Dear colleague,

The photon density that saturates your avalanche-diode array is fixed by the width of the active square in each cell and by the detection probability inside it. The pitch drops out as long as that width is held. The six problems below derive this step by step and end with your imager pixels.

**Conventions and premises**

- A cell is a square of side $p$, the pitch. A dead border of width $g$ runs along each of its four sides, with $0<g<p/2$. The active region is the central square of width $w=p-2g$, so neighbouring active squares are $2g$ apart.
- The photon density $n$ is the mean number of photons per unit area in one light pulse, counted over active and dead surface alike.
- A photon that lands on the active square of an armed cell starts an avalanche with probability $P$, the same at every point of the square. A photon that lands on the border starts none. $P$ keeps its value when $p$ or $g$ is changed.
- Photons arrive independently and uniformly over the array, and the number that lands on a cell is Poisson distributed.
- Dark counts, afterpulses and cross-talk are left out of the model.
- I call a photon a *trigger* if it would start an avalanche in an armed cell. Triggers can therefore outnumber avalanches. The saturation density $n_s$ is the photon density that gives a mean of one trigger per cell.

## Problem 1: One photon on one cell

A photon lands at a random point of a cell. Find the probability $q$ that it is a trigger, and express it through the fill factor $F$, the active share of the cell area.

**Solution.** Put the origin at a corner of the cell. The landing point has the uniform probability density $1/p^2$, and the active square covers $g<x<p-g$ and $g<y<p-g$. Hence

$$q=\frac{1}{p^2}\int_g^{p-g}\!\int_g^{p-g}P\,dx\,dy=P\,\frac{(p-2g)^2}{p^2}=PF,\qquad F=\left(1-\frac{2g}{p}\right)^2 .$$

The border is subtracted twice along each axis because it lies on both sides of the active square.

## Problem 2: One pulse on one cell

A pulse of photon density $n$ falls on the array. Find the mean number $\mu$ of triggers per cell, the saturation density $n_s$, and the probability $f$ that a cell fires. All cells are armed at the start, and each can fire at most once during the pulse.

**Solution.** The mean number of photons on a cell is $m=np^2$. Each of them is a trigger with probability $q$, so

$$\mu=mq=np^2\cdot P\,\frac{w^2}{p^2}=nPw^2 .$$

Here the pitch cancels. If you enlarge the cell around an unchanged active square, the cell receives more photons, and all the additional ones land on the border. Setting $\mu=1$ gives

$$\boxed{\,n_s=\frac{1}{Pw^2}=\frac{1}{P(p-2g)^2}\,}$$

A cell stays unfired if none of its photons is a trigger. For $k$ photons this has probability $(1-q)^k$, and averaging over the Poisson distribution of $k$ gives

$$\sum_{k=0}^{\infty}e^{-m}\frac{m^k}{k!}(1-q)^k=e^{-m}e^{m(1-q)}=e^{-mq}=e^{-\mu}.$$

The firing probability is therefore

$$f=1-e^{-\mu}=1-e^{-n/n_s}.$$

At $n=n_s$ it equals $1-1/e$, or 0.632. One trigger per cell is a mean: some cells receive several triggers and others receive none, so part of the array is still armed when the pulse ends.

## Problem 3: Reading the saturation density from a response curve

You record the number $D$ of fired cells per unit area against $n$. Show how $n_s$ follows from this curve without knowledge of $P$ or $w$. Then find the mean photon density at which a cell fires while the pulse builds up.

**Solution.** There are $1/p^2$ cells per unit area, so

$$D(n)=\frac{1}{p^2}\left(1-e^{-n/n_s}\right).$$

The curve has two features that you can read off:

- its initial slope, $D'(0)=\dfrac{1}{p^2n_s}=\dfrac{Pw^2}{p^2}=PF$;
- its plateau, $D(\infty)=\dfrac{1}{p^2}$.

Each of them contains the pitch. Their ratio does not:

$$\frac{D(\infty)}{D'(0)}=n_s=\frac{1}{Pw^2}.$$

Graphically, the initial tangent reaches the plateau level at $n=n_s$. If you divide each curve by its own plateau, arrays with the same $P$ and $w$ but different pitch fall on one curve.

For the second part, let the photon density delivered so far grow from zero. A cell is still armed at density $n$ with probability $e^{-n/n_s}$. The density at which it fires is then distributed as $e^{-n/n_s}/n_s$, with mean

$$\int_0^\infty n\,\frac{e^{-n/n_s}}{n_s}\,dn=n_s .$$

So $n_s$ is also the mean photon density that a cell takes before it fires.

## Problem 4: What is held fixed when the pitch changes?

Find the logarithmic derivative $S=\dfrac{p}{n_s}\dfrac{dn_s}{dp}$ for three ways of changing the pitch: at fixed active width, at fixed border, and at fixed fill factor.

**Solution.** Write $n_s$ in the quantities that belong to each case.

1. *Fixed $w$.* From $n_s=1/(Pw^2)$, which does not contain $p$, we get $S=0$. The border takes up the whole change, $dg=dp/2$.
2. *Fixed $g$.* From $n_s=P^{-1}(p-2g)^{-2}$ we get
$$S=-\frac{2p}{p-2g}=-\frac{2}{\sqrt F}.$$
3. *Fixed $F$.* From $n_s=1/(PFp^2)$ we get $S=-2$.

The statement that saturation does not depend on pitch belongs to the first case. In the other two the pitch acts by changing $w$. Since $F<1$, the fixed border gives the steeper dependence of the two: the active width then grows by a larger fraction than the pitch does.

## Problem 5: From a pulse to a steady flux

Now the array is lit steadily by $\Phi$ photons per unit area and time. After each avalanche a cell is blind for a fixed time $\tau$ and is then fully armed again. Triggers that arrive during the blind time are lost and do not prolong it. Find the count rate $R$ of a cell and the saturation flux $\Phi_s$, defined as the flux at which the initial tangent of $R(\Phi)$ reaches the ceiling of $R$.

**Solution.** By the argument of Problem 2, triggers reach a cell at the mean rate

$$r=\Phi Pw^2 .$$

The time between two counts is the blind time plus a waiting time $t$ for the next trigger. For Poisson arrivals $t$ has the distribution $re^{-rt}$, so the mean time between counts is

$$\int_0^\infty(\tau+t)\,re^{-rt}\,dt=\tau+\frac1r .$$

The count rate is the inverse of this mean:

$$R=\frac{r}{1+r\tau}.$$

For small flux $R$ follows the tangent $R=r=\Phi Pw^2$. For $r\to\infty$ it tends to $1/\tau$. The tangent reaches this ceiling at

$$\Phi_s=\frac{1}{Pw^2\tau}=\frac{n_s}{\tau}.$$

The saturation flux is thus the saturation density delivered once per blind time, and at fixed $w$ and $\tau$ it is independent of the pitch. At $\Phi=\Phi_s$ we have $r\tau=1$, hence $R=1/(2\tau)$: the cell counts at half its ceiling.

## Problem 6: Your imager pixels

The pixels have a pitch of 10 µm and a border of 2.5 µm on each side. The wavelength is 850 nm, and at this wavelength $P$ = 0.1. Find the fill factor, the saturation density and its energy per unit area. For steady light, take an assumed blind time of 20 ns and find the saturation flux and irradiance. Then compare two other layouts, both with a pitch of 15 µm and the same $P$: layout B keeps the active width, layout C keeps the border.

**Solution.** The active width is $w=p-2g$ = 5 µm, and the fill factor is $F$ = 0.250. A photon that lands anywhere on the cell is a trigger with probability $PF$ = 0.0250.

The saturation density is

$n_s=1/(Pw^2)$ = 0.400 photons per µm².

You can check this by following the photons of one cell. At $n_s$ a mean of 40 photons land on the whole cell, 10 of them on the active square, and a fraction $P$ of these leaves 1 trigger.

Each photon carries the energy $hc/\lambda$, so the pulse energy per unit area at saturation is

$n_s\,hc/\lambda$ = 9.35 × 10⁻⁸ J/m².

With the assumed blind time, steady light saturates the pixels at

$\Phi_s=n_s/\tau$ = 2.00 × 10¹⁹ photons per m² and second,

which corresponds to an irradiance of 4.67 W/m². These last two values belong to the model blind time and scale as $1/\tau$.

The three layouts compare as follows.

| Layout | Pitch (µm) | Border (µm) | Active width (µm) | Fill factor | $n_s$ (µm⁻²) | Cells per mm² |
|---|---|---|---|---|---|---|
| A, your pixels | 10 | 2.5 | 5 | 0.250 | 0.400 | 10000 |
| B, same active width | 15 | 5 | 5 | 0.111 | 0.400 | 4440 |
| C, same border | 15 | 2.5 | 10 | 0.444 | 0.100 | 4440 |

From A to B the fill factor drops, yet $n_s$ stays where it was. What you lose is signal: the initial slope $PF$ and the plateau $1/p^2$ both shrink by the factor $(p_A/p_B)^2$ = 0.444, and their ratio is unchanged.

From A to C the fill factor rises and $n_s$ falls to 0.250 of its former value, because the wider active square collects its one trigger from a thinner rain of photons. Layouts B and C share the same pitch and saturate at different densities; layouts A and B share the same active width and saturate together. To raise the saturation density of your pixels at given $P$, make the active square narrower.

The saturation density $n_s$ is plotted against the pitch at $P$ = 0.1, with one quantity held at its value in your pixels along each curve: $w$ = 5 µm, $g$ = 2.5 µm or $F$ = 0.250. The three curves cross at layout A; the one for fixed active width stays level, and the one for fixed border falls more steeply than the one for fixed fill factor. At a pitch of 15 µm, layout B lies on the level curve and layout C on the curve for fixed border.

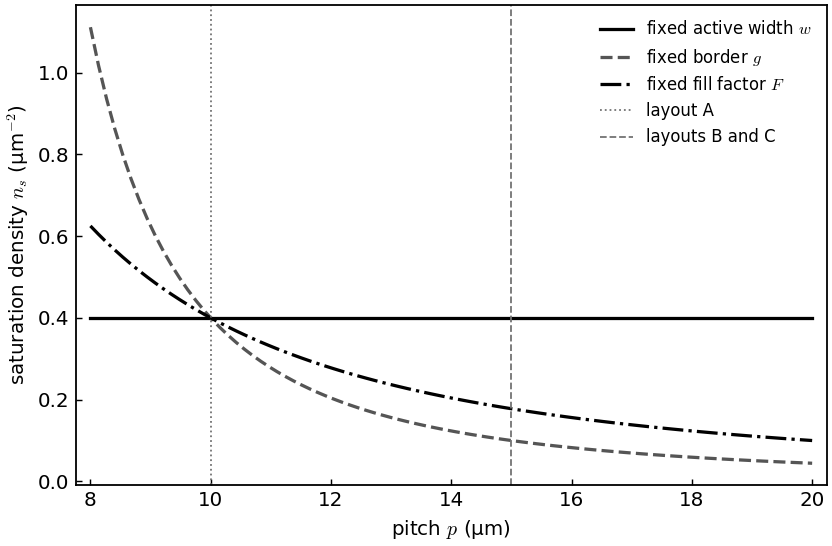

